1. Beside "an electron accelerated through V": premises and signs

The electron has rest mass m₀, charge −e with e > 0, and rest energy E₀ = m₀c² = 511.0 keV. It moves in a static, real electrostatic potential φ(r), so its potential energy is −eφ. There is no magnetic field, and spin, radiation and energy loss are left out. The zero of φ is the field-free vacuum around the specimen. The electron starts from rest at a point where φ = −V, and this defines the accelerating voltage V > 0.

Plane waves are written exp[i(k·r − ωt)], and ħ = h/2π. De Broglie's relation p = ħk gives the wavelength λ = 2π/k = h/p. All wave numbers, those of the lattice included, contain the factor 2π. The symbols p, k, λ and the speed v refer to the electron in the vacuum next to the specimen.

2. Beside the wavelength formula: where the bracket comes from

In a static potential the total energy is conserved. With P the local momentum, special relativity gives it as

W = √(E₀² + P²c²) − eφ.   (1)

At the starting point P = 0 and φ = −V, so W = E₀ + eV. Next to the specimen φ = 0 and P = p, so W² = E₀² + p²c². Equating the two expressions for W² cancels the square of the rest energy:

p²c² = (E₀ + eV)² − E₀² = eV(2E₀ + eV).   (2)

Divide by c² and take out the factor 2m₀eV. This gives p² = 2m₀eV[1 + eV/(2m₀c²)], and λ = h/p becomes

λ = h / √{2m₀eV[1 + eV/(2m₀c²)]}.   (3)

The bracket therefore comes from the term (eV)² in (2). De Broglie's relation itself is unchanged.

3. Beside "the relativistic mass": two factors to keep apart

Put ε = eV/E₀. The Lorentz factor is γ = W/E₀. The speed follows from (1) at φ = 0 as v = ∂W/∂p = pc²/W, which is the statement p = γm₀v. Hence

γ = 1 + ε,   β = v/c = √(γ² − 1)/γ.   (4)

Equation (2) reads p = m₀c√(γ² − 1) in this notation. With the Compton wavelength λ_C = h/(m₀c) = 2.426 pm,

λ = λ_C/√(γ² − 1).   (5)

The factor that links momentum to speed is 1 + ε, whereas the bracket in (3) is 1 + ε/2. One therefore cannot obtain (3) by putting γm₀ for the mass in p² = 2m₀eV. That substitution gives 2m₀eV + 2(eV/c)², while (2) gives 2m₀eV + (eV/c)². It would double the relativistic correction to p².

4. Beside "the Schrödinger equation with corrected mass": how it arises

Inside the specimen, (1) gives (W + eφ)² = E₀² + P²c². We take the electron to be a scalar wave ψ that obeys this relation with P replaced by −iħ∇. This is the stationary Klein–Gordon equation,

ħ²c²∇²ψ + [(W + eφ)² − E₀²]ψ = 0.   (6)

Expand the square and use W² − E₀² = (ħck)², which is (2):

∇²ψ + k²ψ + [2Weφ/(ħc)²][1 + eφ/(2W)]ψ = 0.   (7)

The term quadratic in φ stands to the linear one in the ratio eφ/(2W). We assume |eφ| ≪ 2W throughout the specimen and drop it. Now define the interaction constant σ by

2kσ = 2We/(ħc)² = 2γm₀e/ħ²,   (8)

where the second form uses W = γm₀c². The wave equation becomes

∇²ψ + (k² + 2kσφ)ψ = 0.   (9)

Multiplication by −ħ²/(2γm₀) puts it in Schrödinger's form:

−[ħ²/(2γm₀)]∇²ψ − eφψ = [p²/(2γm₀)]ψ.

The mass γm₀ has entered through the cross term 2Weφ of the square in (6). The quantity in the place of the energy is p²/(2γm₀) = eV(1 + ε/2)/(1 + ε), which is less than eV. Thus (9) requires two replacements in the nonrelativistic equation: γm₀ for the mass, and the wave number that belongs to (3).

5. Beside "σ is the phase per volt and per unit length": why 2k was split off

Let the beam travel along z and enter a slice of thickness L at z = 0. Write ψ = u(r) exp(ikz), with u = 1 for the incident wave. Then

∇²ψ = (∇²u + 2ik ∂u/∂z − k²u) exp(ikz).

In (9) the terms in k² cancel, and division by 2ik leaves

∂u/∂z = iσφu + (i/2k)∇²u.   (10)

Two further premises remove the last term. First, reflected waves are left out and the envelope varies slowly along the beam, |∂²u/∂z²| ≪ 2k|∂u/∂z|. Second, the slice is thin in the following sense. Acting by itself, the transverse part of the Laplacian multiplies a Fourier component exp(igx) of u by exp[−ig²L/(2k)] across the slice. We require g²L/(2k) ≪ 1 for every transverse wave number g present in u.

What remains is ∂u/∂z = iσφu, a first-order equation at each point (x, y), with the solution

u(x, y, L) = exp[iσ ∫₀ᴸ φ(x, y, z) dz].   (11)

So σ converts the projected potential into a phase, and its unit is the radian per volt per metre. With the convention of note 1, a positive potential adds a positive phase: it attracts the electron and raises its local wave number.

6. Beside the three expressions for σ: why they are equal

Solve (8) for σ and insert k = 2π/λ and ħ = h/2π:

σ = γm₀e/(ħ²k) = 2πγm₀eλ/h².   (12)

Next insert ħk = p = γm₀v instead. The factor γm₀ cancels:

σ = e/(ħv).   (13)

With dt = dz/v, the phase in (11) is then −(1/ħ)∫(−eφ)dt. It is the potential energy integrated over the time of passage, divided by −ħ.

For the third form, factor γ² − 1 and use m₀c²(γ − 1) = eV. This gives p² = m₀²c²(γ − 1)(γ + 1) = m₀eV(γ + 1). Write σ = γm₀e/(ħp) as γm₀ep/(ħp²) and substitute for p² in the denominator, so that σ = (k/V)γ/(γ + 1). Multiplying numerator and denominator by m₀c² gives

σ = [2π/(λV)] (m₀c² + eV)/(2m₀c² + eV).   (14)

No approximation is made in passing between (12), (13) and (14).

7. Beside "to first order in the potential": a second route and its remainder

In a region of uniform potential φ₀, equation (6) contains the energy W + eφ₀ = E₀ + e(V + φ₀). Its plane waves therefore have the vacuum wave number that belongs to the voltage V + φ₀. Consider a uniform slab of thickness L at normal incidence, again without reflected waves. Relative to a wave that has crossed the same distance in vacuum, the transmitted wave has gained the phase

Φ = [k(V + φ₀) − k(V)]L,

where k(V) is 2π/λ from (3), regarded as a function of voltage. Since dW = e dV and dW/dp = v,

dk/dV = (1/ħ)(dp/dW)e = e/(ħv) = σ.   (15)

The interaction constant is thus the slope of the wave number against voltage. This route uses (6) with its quadratic term kept, and it agrees with (13).

For the next order write σ = (e/ħc)γ/√(γ² − 1). The derivative of γ/√(γ² − 1) with respect to γ is −1/(γ² − 1)^(3/2), and dγ/dV = e/E₀ = (γ − 1)/V. Therefore

dσ/dV = −σ/[γ(γ + 1)V].   (16)

Taylor's expansion of Φ for |φ₀| ≪ V now gives

Φ = σφ₀L [1 − φ₀/(2γ(γ + 1)V) + …].   (17)

The leading term is the phase of (11). The second term in the bracket is the leading fractional error made by treating the phase as linear in φ₀.

8. Beside "σ saturates": the two ends of the voltage scale

By (5), λ decreases steadily with V and tends to zero, with λ ≈ hc/(eV) for eV ≫ E₀. By (16), σ decreases steadily too. But v tends to c, so (13) gives a finite limit, approached from above:

σ = σ∞/β,   σ∞ = e/(ħc) = 0.005068 rad/(V nm).   (18)

Form (12) contains λ as a factor, yet it has the same limit, because it contains λ in the product γλ = λ_C/β, which tends to λ_C. In terms of (13), the time spent in the slice cannot fall below L/c, however short the wavelength becomes.

For eV ≪ E₀ the formulas reduce to the nonrelativistic ones,

λ_nr = h/√(2m₀eV),   σ_nr = 2πm₀eλ_nr/h² = π/(λ_nr V).

Dividing (3) and (12) by these, and using 1 + ε/2 = (γ + 1)/2, gives

λ/λ_nr = √[2/(γ + 1)] = 1 − ε/4 + …,
σ/σ_nr = γ√[2/(γ + 1)] = 1 + 3ε/4 + ….   (19)

At a given voltage, relativity shortens the wavelength and raises the interaction constant. To first order in ε the fractional change of σ is three times as large as that of λ.

The accelerating voltage V is varied in the plot, which compares σ from (12) with σ_nr on logarithmic axes. The two nearly coincide for eV ≪ E₀, but σ_nr keeps falling as 1/√V, whereas σ levels off and approaches σ∞ = 0.005068 rad/(V nm) from above. The change from one regime to the other takes place around eV = E₀, that is, V = 511 kV.

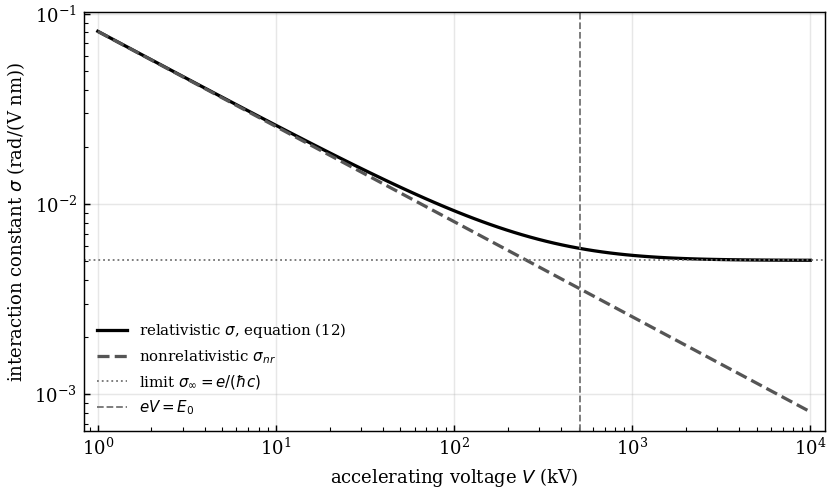

9. Beside "the Kikuchi band is 2θ_B wide": which wavelength belongs in Bragg's law

Take a foil with flat faces normal to z, and lattice planes of spacing d normal to x. Suppose that diffuse scattering in the foil supplies electrons over a range of directions, with the energy W unchanged. The component of the potential with wave number g = 2π/d along x couples a wave with x component kₓ to waves with kₓ ± g. The Bragg condition is that the two coupled wave vectors have equal length. Their other components are the same, so (kₓ ± g)² = kₓ², or kₓ = ∓g/2.

The mean potential of the foil depends on z alone, so refraction at the exit face conserves kₓ. Outside the foil |kₓ| = k sin θ, where θ is the angle between the ray and the lattice planes. Hence

sin θ_B = g/(2k) = λ/(2d).   (20)

For this orientation the vacuum wavelength (3) belongs in Bragg's law, and the mean potential drops out. The two signs of kₓ give two cones, one on each side of the planes. We take these as the edges of the Kikuchi band, whose angular width is then 2θ_B.

10. Numerical illustration: transmission Kikuchi diffraction at 30 kV

A thin Ni foil is represented by a model: a face-centred cubic crystal with an assumed cube edge a = 0.35 nm and an assumed mean potential φ₀ = 25 V. Its thickness is L = 20 nm, and a set of {111} planes stands normal to its faces. The angles and phases below belong to this model, whereas λ and σ depend on the voltage and on no property of the foil.

At V = 30 kV, equations (3), (4) and (12) give

ε = 0.05871,   γ = 1.0587,   β = 0.3284,
λ = 6.979 pm,   against λ_nr = 7.081 pm,
σ = 0.01543 rad/(V nm),   against σ_nr = 0.01479 rad/(V nm).

Relativity shortens λ by 1.44 % and raises σ by 4.35 %. The interaction constant is 3.05 times its limit (18).

The {111} spacing is d = a/√3 = 0.2021 nm, and (20) gives a band width 2θ_B = 1.979°. A spacing deduced from this width with λ_nr in place of λ would be too large by 1.46 %.

For these planes g²L/(2k) = 10.7, which exceeds 1, so the thin-slice premise of (11) does not hold for the periodic potential across the whole foil. The phase due to the mean potential follows from (17), which does not need that premise. Its leading term is σφ₀L = 7.72 rad, and the second term lowers it by the fraction 1.9 × 10⁻⁴. With σ_nr the leading term would be 7.39 rad, too small by 0.32 rad.